# Worked example: how does the gate of a thermal transistor work?

**Problem.** A closed device has three thermal terminals: source, gate and drain. The drain is kept at 240 K and the body heated by the gate at 300 K. With the source at 360 K, a small increase in gate power $J_G$ raises the drain current $J_D$ by more than the power added, so the gain $dJ_D/dJ_G$ exceeds one. Two designs could do this:

- **Shared node.** Source heat passes through the heated body. Warming this body brings its vibrational mode closer to resonance with one at the source, so more heat flows in although the temperature difference has shrunk.
- **Valve.** The heated body lies outside the source-drain path. Its temperature controls the conductance of that path.

In both, the heated body is joined to the drain by an ordinary link of adjustable conductance. Plan a measurement that separates the designs.

**Data sheet.** The curves come from simple models with round-number parameters, not from a particular material.

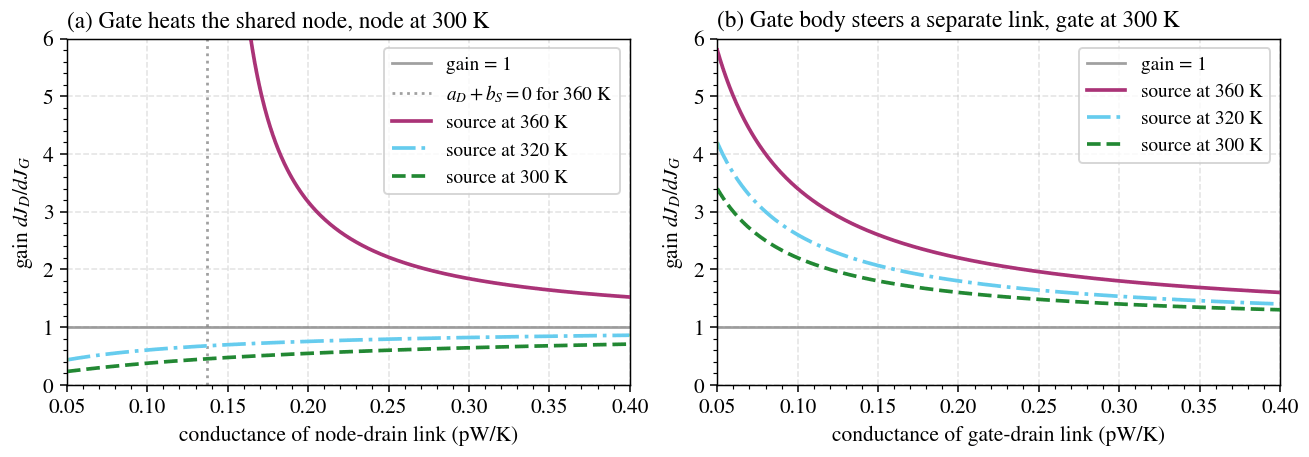

**Step 1: choose the link.** Both magenta curves lie above one, so the observed gain fits either design. Their different heights don't settle the matter, because other model parameters would move them.

The link must also let a shared node settle at fixed gate power. Left of the dotted line in (a), with the source at 360 K, a small warming draws in more extra source heat than the drain link removes, and the node runs away. Choose 0.20 pW/K, safely to the right.

**Step 2: choose the source temperature.** Follow the vertical grid line at 0.20 pW/K down through each panel. The green curves fall on opposite sides of the grey line, so set the source to 300 K.

The blue curves are separated in the same way, but 300 K gives the stronger test. Source and node are then equally warm. Warming the node slightly cannot draw heat out of the cooler source, whatever the resonance looks like. At 320 K that guarantee is missing: a narrower resonance nearer to 300 K could still give a shared node gain.

The valve keeps working at 300 K because its controlled path runs from source to drain, and 60 K still lies across it.

**Step 3: predict the signal.** In a steady state $J_D=J_S+J_G$, where $J_S$ is the current leaving the source. Therefore

$$\frac{dJ_S}{dJ_G}=\frac{dJ_D}{dJ_G}-1 .$$

The grey line thus marks where the source's response changes sign. Raise the gate power by 0.10 pW and wait for a new steady state.

- Shared node: the green curve in (a) reads about 0.55, so $\Delta J_S\approx(0.55-1)\times0.10=-0.045$ pW. Heat is pushed back into the source.
- Valve: the same calculation with the green curve in (b) gives $\Delta J_S\approx+0.06$ pW. The source gives up more heat.

An uncertainty of 0.015 pW in $\Delta J_S$ would place even the smaller signal three uncertainties from zero. The step is gentle enough, too: the valve's gate body warms by $0.10/0.20=0.5$ K, and a shared node by less, since it also loses heat to the source.

**Step 4: plan a cross-check.** Repeat the step with the source at 320 K and 360 K, readjusting the steady gate power each time so that the heated body starts at 300 K.

For the valve, the gain *minus one* is proportional to the source-drain temperature difference. Going from 300 K to 360 K at the source doubles that difference, from 60 K to 120 K. Check this on the data sheet: read the green and magenta curves in (b) at your chosen link, subtract one from each, and compare. The factor of two holds at every link conductance, and you needn't know how strongly the gate controls the path.

The shared node in (a) behaves differently. Between the blue and magenta curves its gain minus one changes sign, which no change of source temperature above 240 K can produce in this valve.

**Answer.** Set the source to 300 K, keep the heated body near 300 K, add 0.10 pW at the gate and record the *source* current. A fall supports the shared node. A rise shows that the gate steers a path to the drain, and a doubled excess gain at 360 K then supports the simple valve.